\section*{Problem: misoriented boundaries in a stitched WSe$_2$ monolayer}

A monolayer of WSe$_2$ grows by metal-organic chemical vapour deposition from dense nuclei, whose islands stitch together into a film. The growth is described by the model below. Its parameters $N$, $v$ and $p$ are assumed values, and the numerical results are those of the model.

\begin{description}
\item[P1.] All nuclei appear at time $t=0$ as points on an unbounded flat substrate. Their positions form a homogeneous Poisson process of assumed density $N=400\,\mu\mathrm{m}^{-2}$.
\item[P2.] Every island grows radially with the same constant speed in all directions, assumed to be $v=0.1\,\mathrm{nm\,s^{-1}}$. A front stops where it meets another island, and the contact line so formed does not move afterwards.
\item[P3.] Each nucleus takes orientation A with the assumed probability $p=0.85$, or the inequivalent orientation B, rotated by $60^\circ$, with probability $q=1-p$. The choice is independent of the other orientations and of all positions, and the island keeps it.
\item[P4.] Islands of equal orientation join without a defect. A contact line between an A island and a B island is a misoriented boundary.
\item[P5.] For counting atoms, the layer is a triangular lattice with one W site per primitive cell, and a boundary holds one site per length $a$. The lattice constant of bulk 2H-WSe$_2$, $a=3.282\,\text{\AA}$ (compiled value for 300\,K, listed by arXiv:1605.07067), is adopted for the layer.
\end{description}

Each line is counted once, although it borders two islands. The closed film is the limit $t\to\infty$, and means are taken over the random positions and orientations.

\begin{enumerate}
\item[(a)] Find the covered fraction $\theta(t)$ of the substrate and the time $t_1$ at which it reaches $\theta_1=0.99$.
\item[(b)] Derive the mean length per area of all contact lines, at time $t$ and in the closed film.
\item[(c)] Derive and evaluate the mean length per area $\Lambda_{\mathrm{mis}}$ of misoriented boundary in the closed film. What fraction of the W sites lies on such boundaries?
\item[(d)] What fraction of the final boundary length exists at half coverage, and what fraction at $t_1$? At what coverage has half of it formed?
\item[(e)] A rectangular transistor channel of length $L=20\,\mathrm{nm}$ and width $W=50\,\mathrm{nm}$ is placed on the closed film without regard to the grains. Find the mean length of misoriented boundary in it, and the mean number of such boundaries crossed by a straight path of length $L$ from source to drain.
\item[(f)] Derive a lower bound on the probability that the channel contains no misoriented boundary. Give a condition on $q$ that guarantees a probability of at least $Y=0.99$.
\item[(g)] The length $\Lambda_{\mathrm{mis}}$ is to be lowered by a factor $f=10$, either by changing $N$ or by raising $p$, at fixed $v$. Find the required values and the resulting growth times.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Coverage}

By P1 the number of nuclei in a region of area $S$ has a Poisson distribution with mean $NS$. The probability that a disc of radius $r$ contains no nucleus is therefore
\begin{equation}
P_{\mathrm{empty}}(r)=e^{-\pi N r^2}.
\label{eq:void}
\end{equation}

All fronts start together and move at the same speed, so a point of the substrate is reached first from its nearest nucleus. The points nearest to a given nucleus form its Voronoi cell. This cell is an intersection of half-planes and hence convex. The straight path from the nucleus to any point of the cell stays inside the cell, and no other island can block it. At time $t$ each island is thus the part of its cell that lies within the distance $R=vt$ of its nucleus.

A point is still bare when the disc of radius $R$ around it contains no nucleus. Equation~\eqref{eq:void} then gives
\begin{equation}
\theta=1-e^{-X^2},\qquad X=\sqrt{\pi N}\,vt,
\label{eq:cover}
\end{equation}
where $X$ is the time in units of
\begin{equation}
\tau=\frac{1}{v\sqrt{\pi N}}
=\frac{28.2\,\mathrm{nm}}{0.1\,\mathrm{nm\,s^{-1}}}
=282\,\mathrm{s}.
\end{equation}
Solving Eq.~\eqref{eq:cover} for $X$ at the coverage $\theta_1$ gives $X_1=\sqrt{-\ln(1-\theta_1)}=2.15$, so that
\begin{equation}
t_1=\frac{1}{v}\sqrt{\frac{-\ln(1-\theta_1)}{\pi N}}
=X_1\tau=605\,\mathrm{s}.
\label{eq:t1}
\end{equation}
The fronts that are still free at this time have the radius $vt_1=60.5\,\mathrm{nm}$.

\subsection*{(b) Length of all contact lines}

The contact line of two islands lies on the perpendicular bisector of their nuclei. We count the pairs of nuclei and add up the mean length of bisector that each pair turns into contact line.

\emph{Number of pairs.} For a Poisson process the mean number of ordered pairs with one nucleus in $d^2r_1$ and the other in $d^2r_2$ is $N^2\,d^2r_1\,d^2r_2$. The change to the midpoint $(\mathbf r_1+\mathbf r_2)/2$ and the separation $\mathbf s=\mathbf r_2-\mathbf r_1$ has unit Jacobian. Per unit area available to the midpoint, the mean number of unordered pairs with separation between $s$ and $s+ds$ is
\begin{equation}
dn_{\mathrm{pair}}=\tfrac12 N^2\,2\pi s\,ds=\pi N^2 s\,ds .
\label{eq:pairs}
\end{equation}
The factor $\tfrac12$ makes each pair, and hence each line, count once.

\emph{Length per pair.} Let $y$ be the signed distance along the bisector, measured from the midpoint. The point at $y$ has the same distance
\begin{equation}
r=\sqrt{s^2/4+y^2}
\end{equation}
from both nuclei. It belongs to their contact line at time $t$ when two conditions are met: the fronts have arrived, $r\le R$, and no third nucleus is nearer than $r$. By the Slivnyak--Mecke theorem, the other points of a Poisson process with two points prescribed again form a Poisson process of the same density. The second condition therefore has the probability given by Eq.~\eqref{eq:void}.

\emph{Sum over pairs.} The process is homogeneous, so assigning each piece of line to the midpoint of its pair leaves the mean length per area unchanged. This length is
\begin{equation}
\Lambda_{\mathrm{all}}(t)=\pi N^2\iint_{s>0,\;r\le R}
s\,e^{-\pi N(s^2/4+y^2)}\,ds\,dy .
\label{eq:double}
\end{equation}
Put $s=2r\cos\varphi$ and $y=r\sin\varphi$ with $-\pi/2<\varphi<\pi/2$. Then $ds\,dy=2r\,dr\,d\varphi$ and $s\,ds\,dy=4r^2\cos\varphi\,dr\,d\varphi$. The integral of $\cos\varphi$ over this range is 2, which leaves
\begin{equation}
\Lambda_{\mathrm{all}}(t)=8\pi N^2\int_0^{R} r^2e^{-\pi N r^2}\,dr
=8\sqrt{\frac{N}{\pi}}\int_0^{X} z^2e^{-z^2}\,dz ,
\label{eq:radial}
\end{equation}
with $z=\sqrt{\pi N}\,r$. Integration by parts, with $\operatorname{erf}X=(2/\sqrt\pi)\int_0^X e^{-z^2}dz$, gives
\begin{equation}
\int_0^X z^2e^{-z^2}\,dz=\frac{\sqrt\pi}{4}\operatorname{erf}X-\frac X2\,e^{-X^2}.
\end{equation}
Hence
\begin{equation}
\Lambda_{\mathrm{all}}(t)=2\sqrt N\,G(X),\qquad
G(X)=\operatorname{erf}X-\frac{2X}{\sqrt\pi}\,e^{-X^2}.
\label{eq:G}
\end{equation}
Since $G\to1$ for $X\to\infty$, the closed film, for which we omit the time argument, has
\begin{equation}
\Lambda_{\mathrm{all}}=2\sqrt N
=2\times20\,\mu\mathrm{m}^{-1}
=40\,\mu\mathrm{m}^{-1}.
\label{eq:all}
\end{equation}
The unit $\mu\mathrm{m}^{-1}$ stands for micrometres of line per square micrometre of film. There are $N$ cells per area and each line borders two of them, so the mean perimeter of a cell is $2\Lambda_{\mathrm{all}}/N=4/\sqrt N=200\,\mathrm{nm}$.

\subsection*{(c) Length of misoriented boundary}

By P2 both orientations grow at the same speed, so the network of contact lines is fixed by the positions of the nuclei. By P3 the orientations are independent of these positions. Whatever its length and its time of formation, a contact line therefore separates the combinations AA, BB and AB (in either order) with the probabilities
\begin{equation}
P_{\mathrm{AA}}=p^2,\qquad P_{\mathrm{BB}}=q^2,\qquad
P_{\mathrm{AB}}=2pq=0.255.
\end{equation}
By P4 the AB lines are the misoriented boundaries. Multiplying Eq.~\eqref{eq:G} by $P_{\mathrm{AB}}$ gives
\begin{equation}
\Lambda_{\mathrm{mis}}(t)=4p(1-p)\sqrt N\,G(X),
\label{eq:mist}
\end{equation}
and for the closed film
\begin{equation}
\boxed{\Lambda_{\mathrm{mis}}=4p(1-p)\sqrt N .}
\label{eq:mis}
\end{equation}
This result holds under P1--P4: simultaneous Poisson nucleation, equal isotropic growth with immobile contact lines, independent orientations, and defect-free joining of like islands. It does not contain $v$, which sets the time scale $\tau$ and leaves the cells unchanged. With the data,
\begin{equation}
\Lambda_{\mathrm{mis}}
=4\times0.85\times0.15\times20\,\mu\mathrm{m}^{-1}
=10.2\,\mu\mathrm{m}^{-1}.
\end{equation}

The same formula follows from counting around the B cells. Their density is $qN$, their mean perimeter is $4/\sqrt N$, and the cell across any edge has orientation A with probability $p$. The product of these three factors is $4pq\sqrt N$, with each misoriented boundary counted once, from its B side.

The identity $4p(1-p)=1-(2p-1)^2$ shows that $\Lambda_{\mathrm{mis}}$ is unchanged when A and B are exchanged and vanishes for $p=0$ and $p=1$. At fixed $N$ its largest value is $\sqrt N$, reached at $p=\tfrac12$.

By P5 the number of boundary sites per area is
\begin{equation}
n_{\mathrm b}=\frac{\Lambda_{\mathrm{mis}}}{a}
=\frac{10.2\,\mu\mathrm{m}^{-1}}{3.282\,\text{\AA}}
=3.11 \times 10^{12}\,\mathrm{cm}^{-2}.
\end{equation}
The primitive cell of a triangular lattice has the area $\sqrt3\,a^2/2$, so the density of W sites is $n_{\mathrm W}=2/(\sqrt3\,a^2)=1.07 \times 10^{15}\,\mathrm{cm}^{-2}$. The fraction of them on misoriented boundaries is
\begin{equation}
\frac{n_{\mathrm b}}{n_{\mathrm W}}
=\frac{\sqrt3}{2}\,a\Lambda_{\mathrm{mis}}
=2\sqrt3\,pq\,a\sqrt N=0.290\,\%.
\end{equation}

\subsection*{(d) Formation of the boundaries during growth}

By Eqs.~\eqref{eq:mist} and \eqref{eq:mis}, the fraction of the final boundary length present at time $t$ is $G(X)$. Equation~\eqref{eq:cover} gives $X=\sqrt{-\ln(1-\theta)}$, so this fraction is a function of the coverage that contains none of $N$, $v$ and $p$.

At $\theta=\tfrac12$ we have $X=\sqrt{\ln2}=0.833$ and $t=235\,\mathrm{s}$, and
\begin{equation}
G=0.291,\qquad
\Lambda_{\mathrm{mis}}(t)=2.97\,\mu\mathrm{m}^{-1}.
\end{equation}
At $\theta_1=0.99$ we have $X_1=2.15$, and
\begin{equation}
G=0.973,\qquad
\Lambda_{\mathrm{mis}}(t_1)=9.93\,\mu\mathrm{m}^{-1}.
\end{equation}
Filling the last $1.0\,\%$ of the area thus creates $2.7\,\%$ of the final boundary length.

The derivative
\begin{equation}
\frac{dG}{dX}=\frac{4}{\sqrt\pi}\,X^2e^{-X^2}
\end{equation}
is positive for $X>0$, so $G$ rises monotonically from 0 to 1 and the equation $G(X)=\tfrac12$ has a single root. Numerical solution gives $X_{\mathrm h}=1.09$, which corresponds to
\begin{equation}
t_{\mathrm h}=X_{\mathrm h}\tau=307\,\mathrm{s},\qquad
\theta_{\mathrm h}=1-e^{-X_{\mathrm h}^2}=0.694.
\end{equation}

To compare $G$ with the coverage at any time, differentiate their difference:
\begin{equation}
\frac{d(\theta-G)}{dX}=2Xe^{-X^2}\left(1-\frac{2X}{\sqrt\pi}\right).
\end{equation}
The difference starts from zero, rises until $X=\sqrt\pi/2$, and then falls monotonically towards zero. Hence $G<\theta$ at every finite $t>0$: the formation of boundary lags behind the covering of the substrate.

The fraction $G$ of the final boundary length is plotted against the coverage $\theta$, which gives one curve for all $N$, $v$ and $p$. It lies below the diagonal $G=\theta$, reaching only 0.291 at half coverage and $\tfrac12$ at $\theta_{\mathrm h}=0.694$. The curve is steepest as the last gaps in the film close.

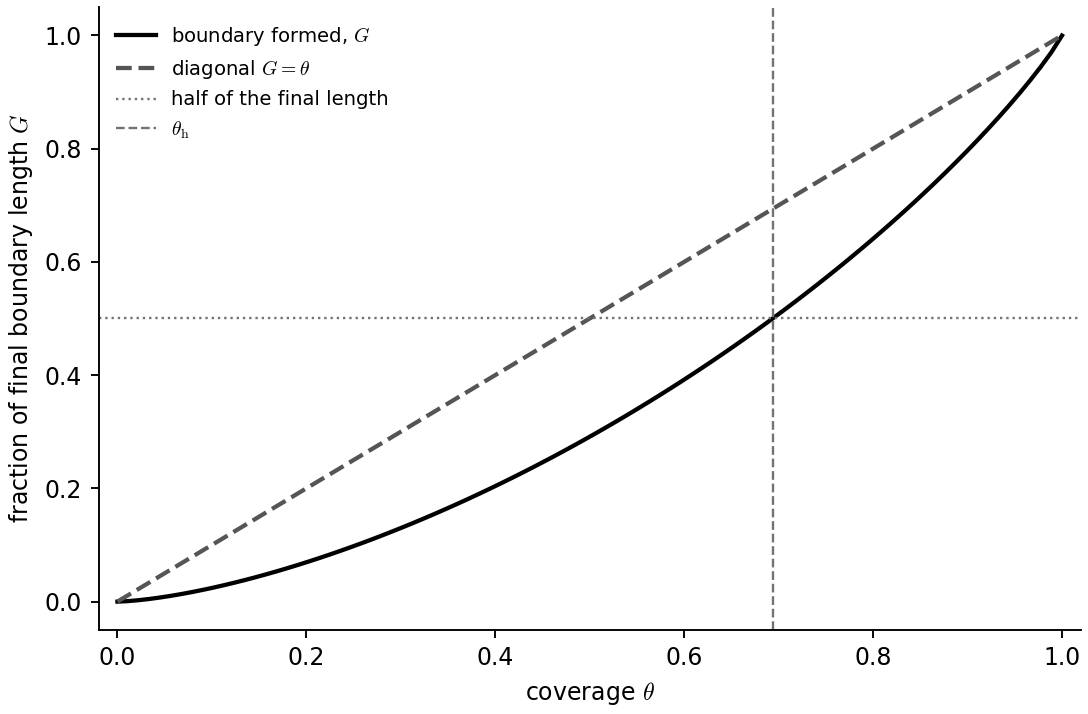

\subsection*{(e) Boundaries in a channel}

The film is statistically homogeneous and the channel is placed independently of it. The mean length of misoriented boundary inside the channel is therefore the length per area times the channel area,
\begin{equation}
\Lambda_{\mathrm{mis}}LW
=0.0102\,\mathrm{nm}^{-1}\times20\,\mathrm{nm}\times50\,\mathrm{nm}
=10.2\,\mathrm{nm}.
\end{equation}

For the crossings, take a straight path of length $\ell$ and a line element of length $dl$ that makes the angle $\psi$ with it. The element cuts the path when its centre lies in a parallelogram of area $\ell\sin\psi\,dl$. The model singles out no direction for the contact lines, so $\psi$ is uniformly distributed between 0 and $\pi$. A network with length per area $\Lambda$ is then crossed, per unit length of path, a mean number of times
\begin{equation}
\nu=\Lambda\,\frac1\pi\int_0^\pi\sin\psi\,d\psi=\frac2\pi\,\Lambda .
\end{equation}
Inserting Eqs.~\eqref{eq:all} and \eqref{eq:mis} gives
\begin{equation}
\nu_{\mathrm{all}}=\frac4\pi\sqrt N=25.5\,\mu\mathrm{m}^{-1},\qquad
\nu_{\mathrm{mis}}=\frac8\pi\,pq\sqrt N=6.49\,\mu\mathrm{m}^{-1}.
\label{eq:nu}
\end{equation}
Along a straight line the misoriented boundaries have the mean spacing $1/\nu_{\mathrm{mis}}=154\,\mathrm{nm}$. The mean number crossed between source and drain is
\begin{equation}
\nu_{\mathrm{mis}}L
=0.00649\,\mathrm{nm}^{-1}\times20\,\mathrm{nm}=0.130.
\end{equation}

\subsection*{(f) Probability of a channel without misoriented boundary}

Let $K$ be the number of cells that overlap the channel. The rectangle is connected, so it is free of misoriented boundary when these $K$ cells share one orientation, and it contains such a boundary otherwise. The number $K$ is fixed by the positions of the nuclei. By P3 the required probability is
\begin{equation}
P_{\mathrm{free}}=\left\langle p^K+q^K\right\rangle ,
\label{eq:free}
\end{equation}
where the brackets denote the mean over positions.

\emph{Mean number of cells.} The contact lines cut the rectangle into $K$ convex polygons. The exterior angles of each polygon add up to $2\pi$, so their total is $2\pi K$. The same total can be collected from the three kinds of point at which the polygons have corners:
\begin{itemize}
\item At each of the $V$ vertices of the network inside the rectangle three cells meet, because with probability one no four nuclei lie on a circle. The three interior angles add up to $2\pi$, and the exterior angles to $3\pi-2\pi=\pi$.
\item At each of the $C$ points where a contact line crosses the rim of the rectangle two polygons meet. Their interior angles add up to $\pi$, and their exterior angles to $2\pi-\pi=\pi$.
\item Each of the four corners of the rectangle contributes $\pi/2$.
\end{itemize}
With probability one no vertex falls on the rim and no contact line passes through a corner. Therefore $2\pi K=\pi V+\pi C+2\pi$, or
\begin{equation}
K=1+\frac{V}{2}+\frac{C}{2}.
\label{eq:K}
\end{equation}

Applied to a unit area of the unbounded film with $n_V$ vertices per area, the same count of angles reads $2\pi N=\pi n_V$. Thus $n_V=2N$ and $\langle V\rangle=2NLW$. The rim consists of straight paths of total length $2(L+W)$, so Eq.~\eqref{eq:nu} gives $\langle C\rangle=2(L+W)\,\nu_{\mathrm{all}}$. The mean of Eq.~\eqref{eq:K} is
\begin{equation}
\langle K\rangle=1+NLW+\frac4\pi\,(L+W)\sqrt N
=1+0.40+1.78=3.18.
\label{eq:Kmean}
\end{equation}

\emph{Bound.} For $0<p<1$ the function $p^K$ is convex in $K$, since its second derivative $p^K(\ln p)^2$ is positive, and the same holds for $q^K$. Jensen's inequality, by which the mean of a convex function is at least the function of the mean, turns Eq.~\eqref{eq:free} into
\begin{equation}
P_{\mathrm{free}}\ge p^{\langle K\rangle}+q^{\langle K\rangle}=0.599.
\label{eq:bound}
\end{equation}
The second term is positive, so $p^{\langle K\rangle}\ge Y$ is sufficient for $P_{\mathrm{free}}\ge Y$. At the given density and channel size, the probability $Y=0.99$ is therefore guaranteed by
\begin{equation}
q\le1-Y^{1/\langle K\rangle}=0.315\,\%.
\end{equation}

\subsection*{(g) Lowering the boundary length}

\emph{Fewer nuclei.} At fixed $p$, Eq.~\eqref{eq:mis} is proportional to $\sqrt N$. The required density is
\begin{equation}
N'=\frac{N}{f^2}=4\,\mu\mathrm{m}^{-2}.
\end{equation}
By Eq.~\eqref{eq:t1} the time to reach the coverage $\theta_1$ is proportional to $1/\sqrt N$, so it rises to $t_1'=ft_1=6050\,\mathrm{s}$. The density cancels from the product of Eqs.~\eqref{eq:t1} and \eqref{eq:mis}:
\begin{equation}
\Lambda_{\mathrm{mis}}\,t_1=\frac{4pq}{v}\sqrt{\frac{-\ln(1-\theta_1)}{\pi}}
=6.17\,\mathrm{s\,nm^{-1}}.
\end{equation}
At fixed $p$ and $v$, any reduction of the boundary length through $N$ thus lengthens the growth by the same factor.

\emph{Better alignment.} At fixed $N$ the new probability $p'$ must satisfy $4p'(1-p')=4pq/f$, that is, $(2p'-1)^2=1-4pq/f$. The root above $\tfrac12$ is
\begin{equation}
p'=\frac12\left(1+\sqrt{1-\frac{4pq}{f}}\right)=0.9871.
\end{equation}
The share of B nuclei has to fall from $15.0\,\%$ to $1.29\,\%$. Equations~\eqref{eq:t1} and \eqref{eq:Kmean} do not contain $p$, so the growth time and the mean number of cells in the channel keep their values.

Equations~\eqref{eq:t1}, \eqref{eq:mis}, \eqref{eq:Kmean} and \eqref{eq:bound} give the following values for the three model films.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Original & Fewer nuclei & Better alignment\\
\hline
$N$ ($\mu\mathrm{m}^{-2}$) & $400$ & $4$ & $400$\\
$p$ & $0.85$ & $0.85$ & $0.9871$\\
$\Lambda_{\mathrm{mis}}$ ($\mu\mathrm{m}^{-1}$) & $10.2$ & $1.02$ & $1.02$\\
$t_1$ (s) & $605$ & $6050$ & $605$\\
$\langle K\rangle$ & $3.18$ & $1.18$ & $3.18$\\
Lower bound on $P_{\mathrm{free}}$ & $0.599$ & $0.931$ & $0.959$\\
\hline
\end{tabular}
\end{center}